# Which nonlocal process wins, and what changes the answer?

Two ferromagnetic point contacts, a distance $r$ apart, touch the inside of a bulk s-wave superconductor through tunnel barriers. Voltages $V_i$ are measured from the superconductor, and a current $I_i$ is positive when it flows from electrode $i$ into it. Set $V_2=0$ and define the nonlocal conductance

$$S=\left.\frac{\partial I_2}{\partial V_1}\right|_{V_2=0}.$$

Two processes contribute at lowest order in tunnelling:

- **Elastic cotunnelling (EC):** a charge enters at contact 1 and leaves at contact 2, which contributes $-G_{EC}$.
- **Crossed Andreev reflection (CAR):** one electron from each electrode joins a Cooper pair, which contributes $+G_{CAR}$.

Hence $S=G_{CAR}-G_{EC}$. The premises are $k_BT,\ e|V_1|\ll\Delta\ll E_F$, a uniform real gap $\Delta$, and nonmagnetic disorder without spin-orbit scattering.

## Step 1: compare the two propagators

**Stop and predict.** Without spin polarisation, which process is stronger?

For a normal-state orbital of energy $\xi_n$ measured from the Fermi level, the zero-energy BCS propagators are

$$g_n=-\frac{\xi_n}{\xi_n^2+\Delta^2},\qquad f_n=-\frac{\Delta}{\xi_n^2+\Delta^2},\qquad g_n+if_n=\frac{1}{i\Delta-\xi_n}.$$

EC uses $g$ and CAR uses $f$. The orbitals can be chosen real, so $g(r)$ and $f(r)$ are the real and imaginary parts of one normal-state propagator $\mathcal G$ at energy $i\Delta$. In a clean metal,

$$\mathcal G(r)=-\pi N_S\,\frac{e^{ik_Fr}}{k_Fr}\,e^{-\Delta r/\hbar v_F},$$

where $N_S$ is the density of states per spin and volume. Averaging over the phase $k_Fr$ gives $\cos^2$ and $\sin^2$ the same mean, $1/2$. With $\xi_0=\hbar v_F/\pi\Delta$,

$$\langle g^2\rangle=\langle f^2\rangle=\frac{\pi^2N_S^2}{2}\,\frac{e^{-2r/\pi\xi_0}}{(k_Fr)^2}.$$

The averaged strengths are equal, so the two contributions to $S$ cancel.

Now let the mean free path satisfy $k_F^{-1}\ll l\ll r,\xi$. Many paths connect the contacts. Their phases are taken as random, so $g$ and $f$ keep equal averages and path intensities add. A path lasting a time $t$ carries the intensity factor $e^{-2\Delta t/\hbar}$. Replacing straight flight by diffusion, with $D=v_Fl/3$, requires

$$\int_0^\infty\frac{e^{-r^2/4Dt-2\Delta t/\hbar}}{(4\pi Dt)^{3/2}}\,dt=\frac{e^{-r/\xi}}{4\pi Dr},\qquad \xi=\sqrt{\frac{\hbar D}{2\Delta}}.$$

The straight-flight counterpart is $e^{-2\Delta r/\hbar v_F}/(4\pi r^2v_F)$. Matching the prefactor to the clean result gives

$$\langle g^2\rangle=\langle f^2\rangle=\frac{3\pi^2N_S^2}{2}\,\frac{e^{-r/\xi}}{k_F^2\,l\,r}.$$

## Step 2: add spin

**Stop and predict.** If the magnetisations are parallel, which process gains?

EC carries the same spin into the second electrode. CAR takes opposite spins to form a singlet. Parallel magnetisations therefore favour EC.

Let $P_i$ be the polarisation of the density of states at contact $i$, and $\alpha$ the angle between the magnetisations. The normalised spin density matrices are $\rho_i=(1+P_i\,\mathbf n_i\cdot\boldsymbol\sigma)/2$, where $\mathbf n_i$ is the majority-spin direction. The spin weights are

$$w_{EC}=\mathrm{Tr}(\rho_1\rho_2)=\tfrac12(1+P_1P_2\cos\alpha),$$

$$w_{CAR}=2\langle s|\rho_1\otimes\rho_2|s\rangle=\tfrac12(1-P_1P_2\cos\alpha),$$

where $|s\rangle$ is the normalised singlet. The factor 2 makes the collinear CAR weight the sum over both opposite-spin combinations.

Let $G_x$ be the common conductance of either process at zero polarisation. Then

$$S=-2G_xP_1P_2\cos\alpha,\qquad G_x=C\,\frac{e^{-r/\xi}}{l\,r}.$$

The positive constant $C$ contains the barrier strengths, the electrode densities of states, $N_S$ and $k_F$. It stays fixed in every change below.

## Step 3: set the reference state

The model has an assumed gap $\Delta=$ 0.2 meV, an assumed Fermi velocity of 10⁶ m/s and an assumed mean free path of 10 nm. Both polarisations are assumed: $P_1=$ 0.4 and $P_2=$ 0.4. The contacts are 100 nm apart and their magnetisations are parallel.

These inputs give $\xi=$ 74.1 nm and $r/\xi=$ 1.35. In this state $G_{CAR}/G_{EC}=$ 0.724, so EC wins and $S$ is negative. Call this reference value $S_0$. Each change below starts again from this state.

## Step 4: change one condition at a time

### Change A: reverse one magnetisation

**Stop and predict.** Does the signal shrink, vanish or reverse?

*Reasoning.* The spin that EC needs becomes the minority spin in electrode 2. CAR gains by the same amount as EC loses.

*Calculation.* $\cos\alpha$ changes from $1$ to $-1$, so $S=-S_0$. The ratio $G_{CAR}/G_{EC}$ becomes 1.38. The sign reverses and the magnitude stays the same.

### Change B: make electrode 2 unpolarised

**Stop and predict.** Does a zero signal mean that both processes have stopped?

*Reasoning.* An unpolarised electrode offers both spins equally, so it cannot favour either process.

*Calculation.* Setting $P_2=0$ at fixed total density of states gives $G_{EC}=G_{CAR}=G_x$ and $S=0$. Both processes continue, and their contributions cancel.

### Change C: double the separation

**Stop and predict.** Is the magnitude halved, or does it fall further?

*Reasoning.* Diffusive spreading supplies a factor $1/2$. The longer path inside the gap adds an exponential loss. Spin weights are untouched, so the sign survives.

*Calculation.*

$$\frac{S}{S_0}=\frac12e^{-r/\xi}.$$

The ratio is 0.130.

### Change D: halve the mean free path

**Stop and predict.** Does more disorder weaken the signal?

*Reasoning.* Two effects compete. Slower diffusion raises the factor $1/l$, but it also shortens $\xi\propto\sqrt l$. The first effect can win at short distance, and the second wins at long distance. For a small change,

$$\frac{\partial\ln|S|}{\partial\ln l}=\frac{r}{2\xi}-1,$$

so a slight reduction of $l$ strengthens the signal when $r<2\xi$.

*Calculation.* Halving $l$ is a finite change, so use the full ratio:

$$\frac{S}{S_0}=2\,e^{-(\sqrt2-1)r/\xi}.$$

This gives 1.14: the signal grows. The ratio equals one at $r/\xi=\ln2/(\sqrt2-1)$, which is 1.67, and the reference state lies below that value.

**Stop and predict.** Repeat the halving with the contacts three times as far apart. Does the signal still grow?

The exponent is now three times as large, while the factor 2 is unchanged. Relative to the signal at that same larger separation before the halving, the ratio is 0.374. The same change of material now weakens the signal.

The signal with a mean free path of 5 nm is compared with the signal at 10 nm, as a ratio plotted against the separation $r$, with $\Delta=$ 0.2 meV, $v_F=$ 10⁶ m/s and the spin factor held fixed. The ratio falls steadily with distance and passes through one at $r=$ 124 nm: closer contacts gain from the added disorder, and more distant ones lose.

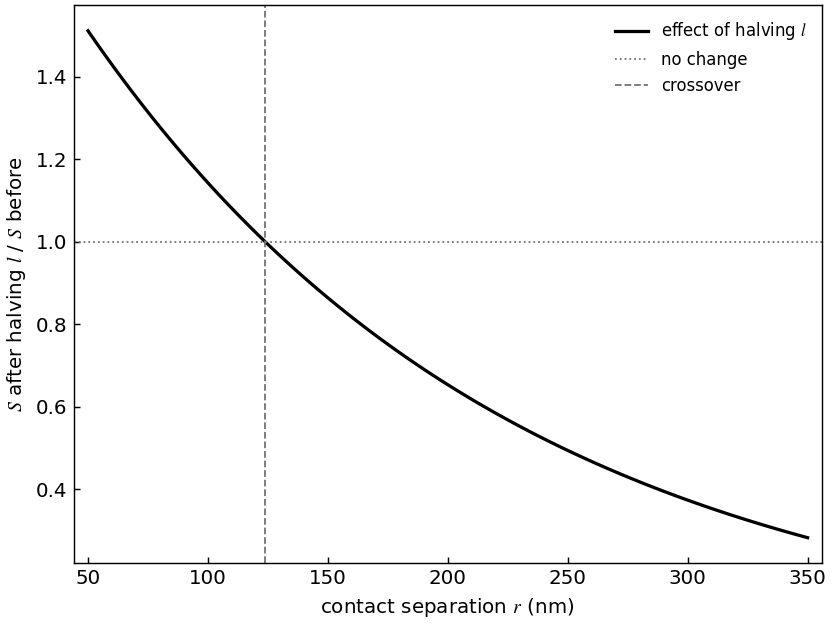

## Check your predictions

| Change | Sign of $S$ | Magnitude relative to its starting state |
|---|---|---|
| Reverse one magnetisation | reversed | 1 |
| Make electrode 2 unpolarised | none | 0 |
| Double $r$ | unchanged | 0.130 |
| Halve $l$ at the reference separation | unchanged | 1.14 |
| Halve $l$ at three times that separation | unchanged | 0.374 |

**One last prediction.** Rotate one magnetisation from parallel to $\alpha=\pi/3$. Since $\cos\alpha=1/2$, the signal keeps its sign and falls to half its reference magnitude. The spin factor $P_1P_2\cos\alpha$ sets the sign; distance and disorder change the size through $G_x$.